# Fringe period and emission step in silicon trench etching

**Student:** I have a silicon layer on a stop layer, and trenches being etched through it. A reflected beam oscillates, and a line from the etch product drops at the end. Why should either signal give me numbers?

**Lecturer:** Each follows from a short list of premises. Start with the light. Let $\lambda$ be the vacuum wavelength, $\theta_0$ the angle of incidence in a gas of index 1, and $e^{-i\omega t}$ the time factor. Two flat, parallel reflecting planes lie a distance $d$ apart, with a medium of index $n$ between them. We keep one reflection from each plane.

The planes are laterally uniform, so the tangential wave-vector component $(2\pi/\lambda)\sin\theta_0$ is the same in the gas and in the medium. Without absorption, the wave vector in the medium has length $2\pi n/\lambda$. Its normal component is therefore

$$k_z=\frac{2\pi}{\lambda}\sqrt{n^2-\sin^2\theta_0}.$$

The lower beam crosses the medium down and up, so it gains the factor $e^{2ik_zd}$. One fringe is a phase change of $2\pi$. Setting $2k_z\Lambda=2\pi$ gives the thickness period

$$\Lambda=\frac{\lambda}{2\sqrt{n^2-\sin^2\theta_0}}.$$

**Student:** What changes if the medium absorbs?

**Lecturer:** Take normal incidence and replace $n$ by $n+i\kappa$. Then

$$e^{2ik_zd}=e^{4\pi i nd/\lambda}\,D,\qquad D=e^{-4\pi\kappa d/\lambda}.$$

Let $a$ and $b$ be the positive amplitudes of the upper and lower beams before this damping, and let $\delta$ be their constant phase difference. The squared modulus of the summed field is the reflectance

$$P=a^2+b^2D^2+2abD\cos\!\left(\frac{4\pi nd}{\lambda}+\delta\right).$$

**Student:** So the contrast decays as $D$?

**Lecturer:** The interference term carries the factor $D$. Contrast is a ratio, so we have to work it out. At fixed $D$, the cosine values $\pm1$ give $P_\pm=(a\pm bD)^2$, and

$$C=\frac{P_+-P_-}{P_++P_-}=\frac{2abD}{a^2+b^2D^2}.$$

For $bD\ll a$ this becomes $C\approx 2bD/a$, which is proportional to $D$. In general,

$$\frac{dC}{dD}=\frac{2ab\,(a^2-b^2D^2)}{(a^2+b^2D^2)^2}.$$

If $bD>a$, this is negative, and a thicker absorber then raises the contrast.

**Student:** In my case silicon is being removed. Shouldn't I insert the index of silicon?

**Lecturer:** Look at where the two beams differ. One reflects from the top of the mask, the other from the trench floor. The extra path lies in the gas that fills the trench, so $n=1$ and $\kappa=0$.

For this geometry we need further premises:

- The light is a plane wave at normal incidence.
- The mask is opaque and does not erode.
- A fraction $f$ of the area is open, uniformly over the wafer.
- Each flat patch reflects like a piece of a plane mirror; edge and sidewall effects are left out.
- No light returns from below the trench floor.
- The detector accepts the specular wave alone.

**Student:** The beams hit different places. Why do they interfere at all?

**Lecturer:** Decompose the reflected field on the mask plane into lateral Fourier components. The specular wave at normal incidence is the component with zero lateral wave vector, and that component is the area average of the field. With reflection amplitudes $r_t$ at the top and $r_b$ at the floor, both taken as positive moduli, the average is

$$E=(1-f)\,r_t+f\,r_b\,e^{i(4\pi d/\lambda+\delta)}.$$

Here $d$ is the depth etched into silicon. The fixed mask thickness adds a constant phase, which is included in $\delta$. Comparison with the two-beam result gives $a=(1-f)r_t$, $b=fr_b$ and $D=1$. With $q=r_b/r_t$,

$$C=\frac{2f(1-f)q}{(1-f)^2+f^2q^2},\qquad \Lambda=\frac{\lambda}{2}.$$

The open fraction sets the contrast and leaves the period unchanged.

**Student:** And if the etch rate drifts during a fringe?

**Lecturer:** Let $R(t)$ be the rate at which the trench deepens, and $T$ the duration of one fringe. The depth gained is $\int R\,dt=\Lambda$ over that fringe. Division by $T$ gives the time average

$$\bar R=\frac{\Lambda}{T}=\frac{\lambda}{2nT}\quad\text{at normal incidence},$$

with $n=1$ here. For constant $R$, the average is $R$ itself.

**Student:** Suppose my mask does erode, at a rate $R_m<R$.

**Lecturer:** Then the upper plane sinks too, and the distance between the planes grows at $R-R_m$. For constant rates the fringe gives $R-R_m=\lambda/(2T)$, so you must add $R_m$ to obtain $R$. We return to $R_m=0$.

**Student:** Fine. Now the emission. Why does it step?

**Lecturer:** Count product molecules. Let $A$ be the wafer area, $N$ the number of silicon atoms per volume, and $V$ the volume of a well-mixed gas. The trench walls are vertical, and each removed atom makes one product molecule. Pumping and all other losses remove product at the rate $n_p/\tau$ per volume, where $n_p$ is its density.

The etch removes a silicon volume $fAR$ per time, so

$$V\frac{dn_p}{dt}=fARN-\frac{Vn_p}{\tau}.$$

For constant $R$ and $n_p(0)=0$, the solution is

$$n_p(t)=\frac{fARN\tau}{V}\left(1-e^{-t/\tau}\right).$$

At $t\gg\tau$ it reaches the steady value

$$n_p=\frac{fARN\tau}{V}.$$

Now let all trenches reach the stop layer at the same time $t_e$, and let that layer release none of this product. The source vanishes, and the density falls as $n_pe^{-(t-t_e)/\tau}$.

Write the detected signal as $S=S_b+g\,n_p$, with background $S_b$ and sensitivity $g$ both unchanged across the endpoint. The total drop is

$$\Delta S=g\,\frac{fARN\tau}{V}.$$

**Student:** Then doubling the open area doubles the step.

**Lecturer:** At fixed $R$, yes. But $R$ can depend on $f$, because the surface consumes etchant. Let etchant be generated at a rate $G$ per volume and lost with lifetime $\tau_F$, and let $\nu$ etchant atoms be used per silicon atom. Take the removal flux as $RN=k\,n_F$, where $n_F$ is the etchant density and $k$ is a constant. In steady state,

$$G=\frac{n_F}{\tau_F}+\frac{\nu fAk\,n_F}{V}.$$

Solving for $n_F$ and inserting it into $R=kn_F/N$ gives

$$R=\frac{R_0}{1+f/f_L},\qquad R_0=\frac{kG\tau_F}{N},\qquad f_L=\frac{V}{\nu kA\tau_F}.$$

The step is then proportional to $f/(1+f/f_L)$. With $x=f/f_L$, doubling $f$ multiplies it by $2(1+x)/(1+2x)$, which is less than 2 for $x>0$.

**Student:** So I need $f_L$ before I can predict my step?

**Lecturer:** You can avoid it. The fringe measures $R$ at your actual open fraction, so consumption is already included. Insert that $R$ into $n_p=fARN\tau/V$.

**Student:** Show me with numbers.

**Lecturer:** Take a silicon layer 3100 nm thick on a wafer of diameter 300 mm at 300 K, with $f$ = 0.2. The wavelength is 400 nm, and each fringe lasts 30 s. The period and rate are

$$\Lambda=\frac{\lambda}{2},\qquad R=\frac{\lambda}{2T},$$

which give 200 nm and 6.67 nm/s. After 10 fringes the trench is 2000 nm deep, and 1100 nm of silicon remain below it. If the rate stays constant, the endpoint comes 165 s later.

**Student:** You excluded light from below the floor. Does that hold at this depth?

**Lecturer:** Apply the damping factor to the remaining silicon. The photon energy is 3.10 eV, above the 1.12 eV band gap at 300 K (compiled value, Wing 2021), so absorption across the gap is allowed by energy. For the strength of absorption we use an assumed $\kappa$ of 0.2. The round trip through the remaining silicon then multiplies the amplitude by 9.96 × 10⁻⁴, less than one hundredth. At smaller trench depths more silicon remains, and the factor is smaller still. Closer to the stop layer it rises towards 1, so there we extrapolate with the measured rate instead of counting fringes.

With an assumed amplitude ratio $q$ of 0.8, the fringe contrast is 0.385.

How does this contrast depend on the open fraction? The plot shows $C$ against $f$ for the non-eroding mask at normal incidence, with $q$ held at 0.8 and, for comparison, at 0.400. Each curve rises to 1 where the two beams have equal amplitudes, $1-f=fq$, and then falls; for the smaller $q$ this maximum lies at a larger open fraction.

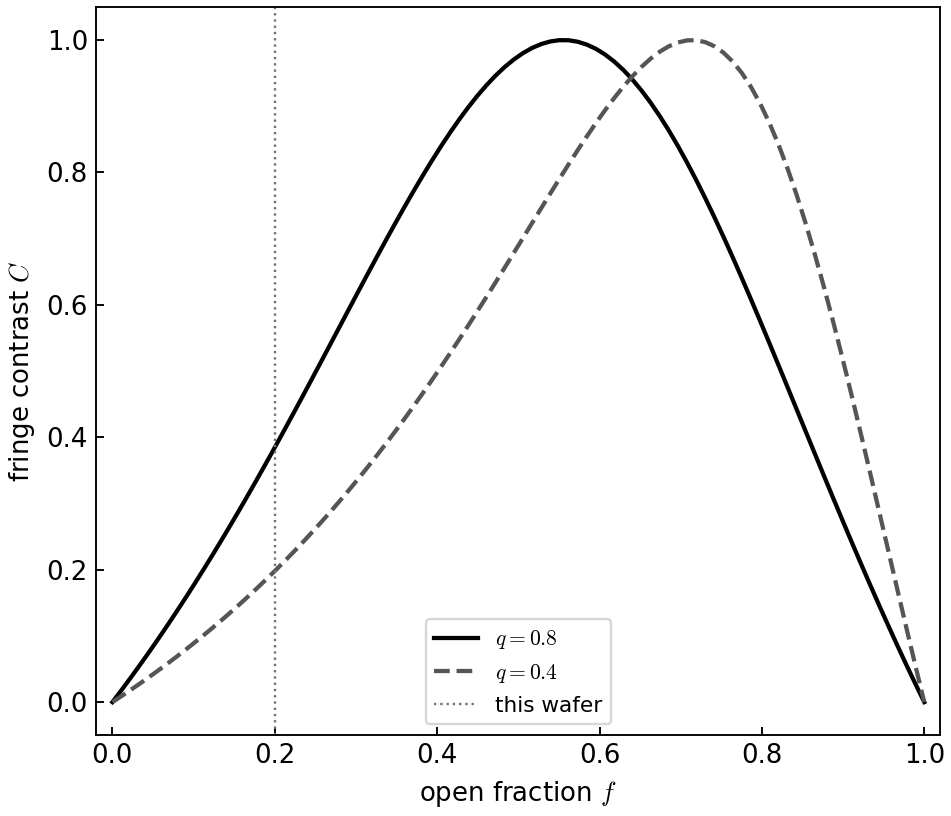

**Student:** And the emission step?

**Lecturer:** The model needs an assumed atom density $N$ of 5 × 10²² cm$^{-3}$, an assumed gas volume of 0.03 m$^3$ and an assumed product lifetime of 0.5 s. After one fringe the start-up term $e^{-t/\tau}$ is 8.76 × 10⁻²⁷, so we use the steady value. The product density before the endpoint is

$$n_p=\frac{fARN\tau}{V},$$

or 7.85 × 10¹³ cm$^{-3}$.

Finally, express the background as an equivalent product density $n_b=S_b/g$, assumed to be 2 × 10¹⁴ cm$^{-3}$. The fractional drop of the signal is

$$\frac{\Delta S}{S_b+gn_p}=\frac{n_p}{n_p+n_b},$$

which is 28.2 percent in this model. The fringes give the depth and the rate; the same rate, carried through the product balance, gives the size of the endpoint step.